INTRINSIC WIDTH OF A LAMELLAR INTERFACE FROM NEUTRON REFLECTIVITY

PROBLEM

A model film of polystyrene-b-polyisoprene (PS-b-PI) has lamellae parallel to the substrate. Neutron reflectivity yields the composition profile along the film normal z, averaged over the film plane. Fluctuations broaden this profile, so its width differs from the intrinsic width w of the local interface.

Data
• temperature T = 400 K
• lamellar period D = 20 nm
• apparent width of the averaged profile w_a = 3.4 nm
• interfacial tension, assumed: γ = 0.002 N/m
• segment length, assumed: b = 0.7 nm, taken as a lower bound on w

Conventions
• φ is the PS volume fraction. Across one interface it rises from 0 to 1.
• Intrinsic profile: φ₀(z) = ½[1 + tanh(2z/w)]. Its midpoint slope is 1/w.
• w_a is the width of the tanh profile, in this same form, whose gradient has the same variance as the gradient of the averaged profile.
• k is the Boltzmann constant.

Model premises
1. Each interface is isolated: integrals over z run from −∞ to ∞.
2. The interface has height ζ(x,y) about a flat mean plane. An undulation shifts the intrinsic profile rigidly along z.
3. The undulation energy is H = (γ/2) ∫ |∇ζ|² dx dy, with one γ for all modes and no coupling to neighbouring interfaces.
4. Modes have wavenumbers between q_min = 2π/D and q_max = 2π/w.
5. The average over the film plane equals the thermal average.

Tasks
(a) Derive the variance σ² of the averaged composition gradient.
(b) Find w and the two contributions to σ².
(c) Find w again with the lower cutoff halved to π/D.

SOLUTION

(a) Variance of the averaged gradient

Step 1: intrinsic part.
The gradient is

φ₀′(z) = (1/w) sech²(2z/w).

It is even and integrates to 1, so it serves as a probability density with zero mean. With u = 2z/w its variance is

σ₀² = (w²/8) ∫ u² sech²u du, u from −∞ to ∞.

Integrate by parts, using tanh u − 1 as the antiderivative of sech²u on u > 0:

∫ u² sech²u du = 4 ∫₀^∞ u(1 − tanh u) du.

Since 1 − tanh u = 2/(e^(2u) + 1), the substitution t = 2u gives

4 ∫₀^∞ u(1 − tanh u) du = 2 ∫₀^∞ t/(e^t + 1) dt = 2 · π²/12 = π²/6.

Hence σ₀² = π²w²/48.

Step 2: undulation part.
Take a periodic square patch of area A, with side much longer than D. Write

ζ(r) = Σ ζ_q exp(iq·r), with ζ_(−q) = ζ_q*.

Then H = (γA/2) Σ q²|ζ_q|².

The pair (q, −q) contributes γAq²(X² + Y²), where ζ_q = X + iY. These are two independent quadratic terms. Equipartition gives each a mean energy kT/2, so

⟨|ζ_q|²⟩ = kT/(γAq²).

Replace the sum over modes by A/(4π²) ∫ 2πq dq:

⟨ζ²⟩ = [kT/(2πγ)] ∫ dq/q = [kT/(2πγ)] ln(q_max/q_min).

Units: J/(N/m) = m², as a variance of height requires.

Step 3: combination.
The height ζ at a point is a linear combination of independent Gaussian amplitudes, hence Gaussian, with density P(ζ). The averaged gradient is the convolution

g(z) = ∫ P(ζ) φ₀′(z − ζ) dζ.

Thus z = s + ζ, where s has density φ₀′ and is independent of ζ. Both means vanish, so the cross term 2⟨s⟩⟨ζ⟩ vanishes and the variances add:

σ² = π²w²/48 + [kT/(2πγ)] ln(q_max/q_min).

With the stated cutoffs, q_max/q_min = D/w.

(b) Intrinsic width

By the definition of w_a, σ² = π²w_a²/48. Multiply the result of (a) by 48/π²:

w_a² = w² + Λ² ln(D/w), with Λ² = 24kT/(π³γ).

Insert the data:

kT = 5.52 × 10⁻²¹ J
Λ² = 24 × (5.52 × 10⁻²¹ J)/(π³ × 0.002 N/m) = 2.14 nm²

The unknown w also sets the upper cutoff, so the equation is solved numerically.

Which root?
Let F(w) = w² + Λ² ln(D/w). Then F′(w) = 2w − Λ²/w. F falls below w_m = Λ/√2 = 1.03 nm and rises above it.

At the lower bound, F(b) = 7.66 nm², which is less than w_a² = 11.6 nm². Between b and w_m, F falls further, so no root lies there. Above w_m, F rises to F(D) = D² = 400 nm², which exceeds w_a². There is therefore one root with b ≤ w ≤ D:

w = 2.70 nm.

Contributions to σ²
• intrinsic: π²w²/48 = 1.50 nm²
• undulations: [kT/(2πγ)] ln(D/w) = 0.880 nm²
• sum: σ² = 2.38 nm², so σ = 1.54 nm

Check: π²w_a²/48 = 2.38 nm², equal to the sum.

Taking w_a for the intrinsic width would overestimate w by 26.0 %.

Status of the quadratic energy.
Each mode contributes q²⟨|ζ_q|²⟩ to the mean-square slope. Summing as in Step 2,

⟨|∇ζ|²⟩ = [kT/(4πγ)] (q_max² − q_min²) = 1.17.

This exceeds 1. With these data, H therefore stands as a premise of the Gaussian model; it is not justified as a small-slope expansion of γ times the interfacial area. The value found for w belongs to that model.

(c) Lower cutoff halved

With q_min = π/D the ratio of cutoffs becomes 2D/w. At fixed w, the undulation variance grows by

[kT/(2πγ)] ln 2 = 0.305 nm².

The reading w_a is unchanged, so the equation for w is now

w_a² = w² + Λ² ln(2D/w).

The left side is still larger than the right side at w = b, where the latter is 9.14 nm². The added term Λ² ln 2 does not depend on w, so the argument of (b) again selects one root:

w = 2.34 nm.

Halving the lower cutoff lowers the inferred width by 0.353 nm. More of the fixed total variance is assigned to undulations, and less remains for the intrinsic profile.

RESULT

σ² = π²w²/48 + [kT/(2πγ)] ln(q_max/q_min)

• q_min = 2π/D: w = 2.70 nm
• q_min = π/D: w = 2.34 nm

Both widths rest on the assumed γ and on premises 1–5, with the lower cutoff of premise 4 changed in the second case.

The inferred width w rises towards w_a as γ increases, and the gap between the results for the two lower cutoffs narrows. The curves show w against γ for q_min = 2π/D and q_min = π/D, with T = 400 K, D = 20 nm and w_a = 3.4 nm held fixed. The vertical line marks the assumed γ = 0.002 N/m.

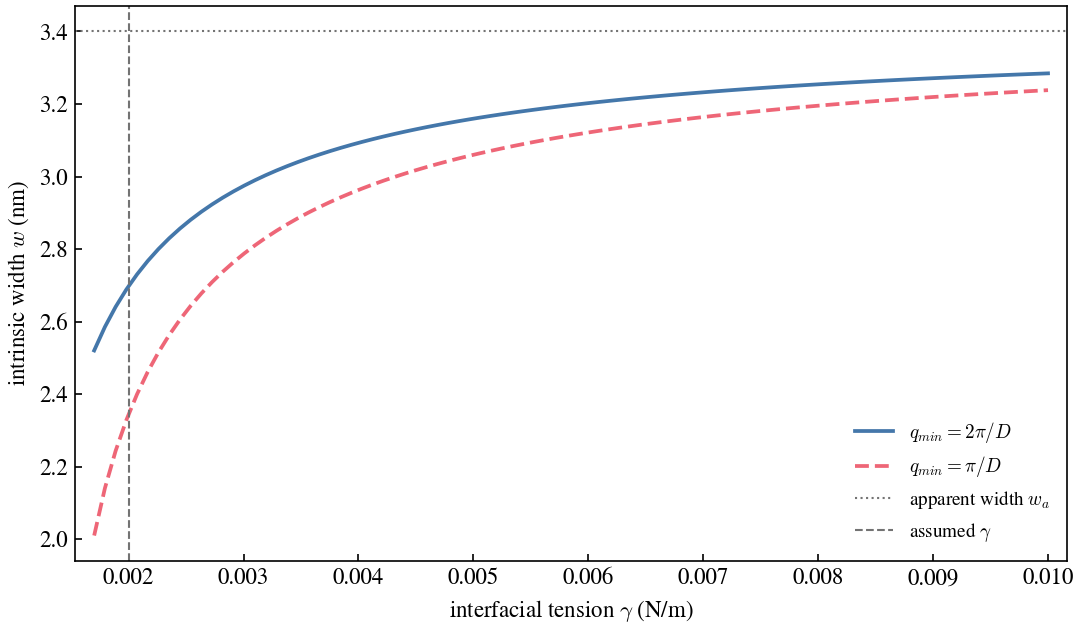

